\section*{Where does the $g-2$ kernel use zero momentum transfer?}

\textbf{Question.} For a muon that exchanges a vector quantum of squared mass $s$, I have the kernel of the anomalous magnetic moment as a Mellin--Barnes integral in $r=m^2/s$:
\begin{equation}
K(r)=\frac{1}{2\pi i}\int dz\; r^{1+z}\,
\frac{\Gamma(-z)\Gamma(1+z)\Gamma(3+2z)\Gamma(1-z)}{\Gamma(4+z)},
\qquad -1<\mathrm{Re}\,z<0 .
\label{eq:mb}
\end{equation}
Closing the contour to the right gives $K=r/3+r^2(25/12+\ln r)+r^3(97/10+6\ln r)+\dots$ I want to use it at the two-pion threshold, where $r=0.143$. The derivation sets the momentum transfer from the external field to zero. At which step does that matter? And if the field varies in space, what is the first correction, and how big is it at this $r$?

\bigskip
\textbf{Answer.} Zero momentum transfer removes one term from the Feynman-parameter denominator. If you keep that term, the integrand of \eqref{eq:mb} acquires one extra factor. With $Q^2=-q^2$ and $t=Q^2/m^2$, the first correction is
\begin{equation}
\delta K=-\frac{t}{6}\left(K-r\frac{dK}{dr}\right).
\label{eq:main}
\end{equation}
At $r=0.143$ this is a relative change of $-0.0415\,t$.

\subsection*{Where the assumption enters}

I use $\hbar=c=1$, metric $(+,-,-,-)$, and the vertex
\begin{equation}
\Gamma^\mu=\gamma^\mu F_1(q^2)+\frac{i\sigma^{\mu\nu}q_\nu}{2m}F_2(q^2),
\qquad q=p'-p,
\end{equation}
between on-shell muon states. The exchanged quantum couples with charge $e$ and has propagator $-ig_{\mu\nu}/(k^2-s)$. The anomalous moment is $F_2(0)$, so for a homogeneous static field there is nothing to correct. A static field with wave number $Q$ transfers no energy and has $q^2=-Q^2$; it probes $F_2(-Q^2)$.

Let the muon carry momentum $k$ before the external vertex and $k+q$ after it, so that the exchanged quantum carries $p-k$. Give these three lines the Feynman parameters $x$, $y$ and $\zeta=1-x-y$. Since $p'^2=p^2=m^2$, we have $2p\cdot q=-q^2$. Completing the square with $l=k+yq-\zeta p$ turns the combined denominator into $l^2-\Delta$, where
\begin{equation}
\Delta=(1-\zeta)^2m^2+\zeta s-xy\,q^2 .
\label{eq:delta}
\end{equation}
The standard one-loop Dirac algebra and the Gordon identity then give
\begin{equation}
F_2(q^2)=\frac{\alpha}{\pi}\int dx\,dy\,d\zeta\;\delta(1-x-y-\zeta)\,
\frac{m^2\,\zeta(1-\zeta)}{\Delta}.
\end{equation}
The momentum transfer sits in the last term of \eqref{eq:delta} and nowhere else.

Now put $x=wu$ and $y=w(1-u)$, so that $dx\,dy=w\,dw\,du$ and $\zeta=1-w$. Writing $F_2(-Q^2)=(\alpha/\pi)\,K(r,t)$,
\begin{equation}
K(r,t)=\int_0^1\!du\int_0^1\!dw\;
\frac{r\,w^2(1-w)}{(1-w)+r\,\lambda(u)\,w^2},
\qquad \lambda(u)=1+t\,u(1-u).
\label{eq:double}
\end{equation}
This is the step you asked about. At $t=0$ we have $\lambda=1$, the $u$ integral gives 1, and the usual kernel $K(r)=K(r,0)$ remains. As a check, $r\to\infty$ gives $K=\int_0^1(1-w)\,dw=1/2$, which is Schwinger's $F_2(0)=\alpha/2\pi$ for a massless photon.

\subsection*{The Mellin--Barnes integral with the assumption dropped}

The momentum term in \eqref{eq:double} has the same power $w^2$ as the mass term, so the denominator still has two pieces, and one Mellin--Barnes split is enough. For positive $A$ and $B$,
\begin{equation}
\frac{1}{A+B}=\frac{1}{2\pi i}\int dz\;\Gamma(-z)\Gamma(1+z)\,B^{z}A^{-1-z},
\qquad -1<\mathrm{Re}\,z<0 .
\end{equation}
Take $A=1-w$ and $B=r\lambda w^2$, with $t\ge 0$. The $w$ integral is a beta function,
\begin{equation}
\int_0^1 dw\;w^{2+2z}(1-w)^{-z}=\frac{\Gamma(3+2z)\Gamma(1-z)}{\Gamma(4+z)} ,
\end{equation}
and the result is
\begin{equation}
K(r,t)=\frac{1}{2\pi i}\int dz\; r^{1+z}\,
\frac{\Gamma(-z)\Gamma(1+z)\Gamma(3+2z)\Gamma(1-z)}{\Gamma(4+z)}\;
\int_0^1 du\,\bigl[1+t\,u(1-u)\bigr]^{z}.
\label{eq:mbt}
\end{equation}
At $t=0$ the last factor is 1 and \eqref{eq:mb} returns. To first order in $t$, with $\int_0^1u(1-u)\,du=1/6$, it is
\begin{equation}
\int_0^1 du\,\bigl[1+t\,u(1-u)\bigr]^{z}=1+\frac{z\,t}{6}+O(t^2).
\end{equation}
So the first correction inserts $zt/6$ under the integral. Because $z\,r^{1+z}=(r\,d/dr-1)\,r^{1+z}$, this insertion is the differential operator in \eqref{eq:main}.

The sign follows from the parameter integral. Differentiating the $t=0$ integrand of \eqref{eq:double} gives
\begin{equation}
K-r\frac{dK}{dr}=\int_0^1 dw\;\frac{r^2w^4(1-w)}{\bigl[(1-w)+r w^2\bigr]^2}>0 .
\label{eq:J}
\end{equation}
Hence a spacelike momentum transfer, $t>0$, lowers the kernel.

\subsection*{The correction as a series}

The reflection formula turns the gamma functions in \eqref{eq:mb} into
\begin{equation}
-\frac{\pi^2}{\sin^2\pi z}\,G(z),\qquad
G(z)=\frac{z\,\Gamma(3+2z)}{\Gamma(1+z)\Gamma(4+z)} .
\end{equation}
Near $z=n$ the factor $\pi^2/\sin^2\pi z$ is $1/(z-n)^2$ plus a regular part without a simple pole. Closing to the right runs clockwise, and the two minus signs cancel:
\begin{equation}
K=\sum_{n=0}^{\infty}\frac{d}{dz}\Bigl[r^{1+z}G(z)\Bigr]_{z=n},\qquad
\delta K=\frac{t}{6}\sum_{n=0}^{\infty}\frac{d}{dz}\Bigl[z\,r^{1+z}G(z)\Bigr]_{z=n}.
\end{equation}
The first sum reproduces your expansion. In the second, $G(z)$ vanishes linearly at $z=0$, so the $n=0$ term drops out. The leading term $r/3$ therefore gets no correction, and what remains is
\begin{equation}
\delta K=\frac{t}{6}\left[r^2\left(\ln r+\frac{37}{12}\right)
+r^3\left(12\ln r+\frac{127}{5}\right)+\dots\right].
\label{eq:series}
\end{equation}
Since
\begin{equation}
\frac{G(n+1)}{G(n)}=\frac{(2n+4)(2n+3)}{n(n+4)}\to 4 ,
\end{equation}
both series converge for $r<1/4$, which your value satisfies.

\subsection*{Size at the two-pion threshold}

Numerical integration at $r=0.143$ gives $K=0.0302$, and with \eqref{eq:J}
\begin{equation}
\frac{\delta K}{K}=-0.0415\;\frac{Q^2}{m^2}.
\end{equation}

The setting fixes $r$ but not the field, so take an assumed $t=0.1$. This is a static field with a spatial period of $2\pi/\sqrt{t}=19.9$ reduced Compton wavelengths of the muon. The first-order change of the kernel is then
\begin{equation}
\frac{\delta K}{K}=-0.415\,\% .
\end{equation}
The unexpanded double integral \eqref{eq:double} gives $-0.4119\,\%$. The linear formula overstates the reduction, because for positive $D$ and $\delta$
\begin{equation}
\frac{1}{D+\delta}-\left(\frac{1}{D}-\frac{\delta}{D^2}\right)=\frac{\delta^2}{D^2(D+\delta)}>0 .
\end{equation}

For comparison, a massless photon is the limit $r\to\infty$. There both $K$ and the integral \eqref{eq:J} tend to $1/2$, so $\delta K/K\to-t/6$. At your $r$ the sensitivity to momentum transfer is 0.249 times that value.

\subsection*{Do not truncate the series here}

If you evaluate \eqref{eq:series} at $r=0.143$ with the two terms shown, you get the wrong sign. The table gives $\delta K/(tK)$ when the sum stops at $n=N$, with the full $K$ in the denominator.

\begin{center}
\begin{tabular}{rr}
$N$ & $\delta K/(tK)$ \\
\hline
1 & $0.128$ \\
2 & $0.162$ \\
5 & $0.0560$ \\
10 & $-0.0306$ \\
60 & $-0.0415$
\end{tabular}
\end{center}

The sums at $N=1$, 2 and 5 are positive, although \eqref{eq:J} requires a negative correction for $t>0$. Successive terms shrink asymptotically by the factor $4r=0.572$, so convergence is slow, and the early terms, where $\ln r$ competes with the rational constants, have the opposite sign to the sum. At this $r$, use the integral \eqref{eq:J} or sum many residues.

Stopping the residue sum at $n=N$ is illustrated by plotting the first-order $\delta K/(tK)$ against $r$, for three values of $N$ and for the full integral \eqref{eq:J}, always with the full $K$ in the denominator. The curves come together at small $r$, but each truncated sum turns positive before $r=0.143$, while the full result stays negative.

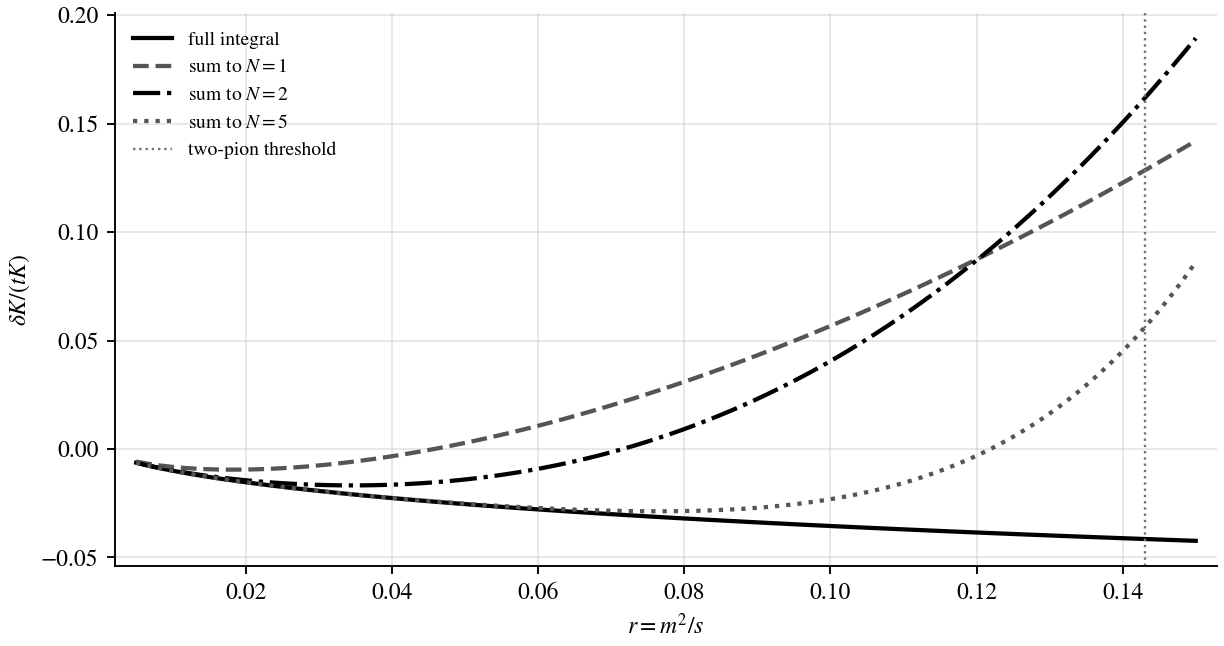

For $r\to0$ the first term does control the result. Dividing it by $r/3$ gives
\begin{equation}
\frac{\delta K}{K}\simeq-\frac{Q^2}{2s}\left(\ln\frac{s}{m^2}-\frac{37}{12}\right).
\end{equation}
In that limit the momentum transfer is measured against $s$, up to the logarithm, and not against $m^2$.

So for the magnetic moment itself, \eqref{eq:mb} stands as written. For the form factor in a spatially varying field, insert the $u$ integral of \eqref{eq:mbt}, or to first order in $Q^2/m^2$ apply \eqref{eq:main}.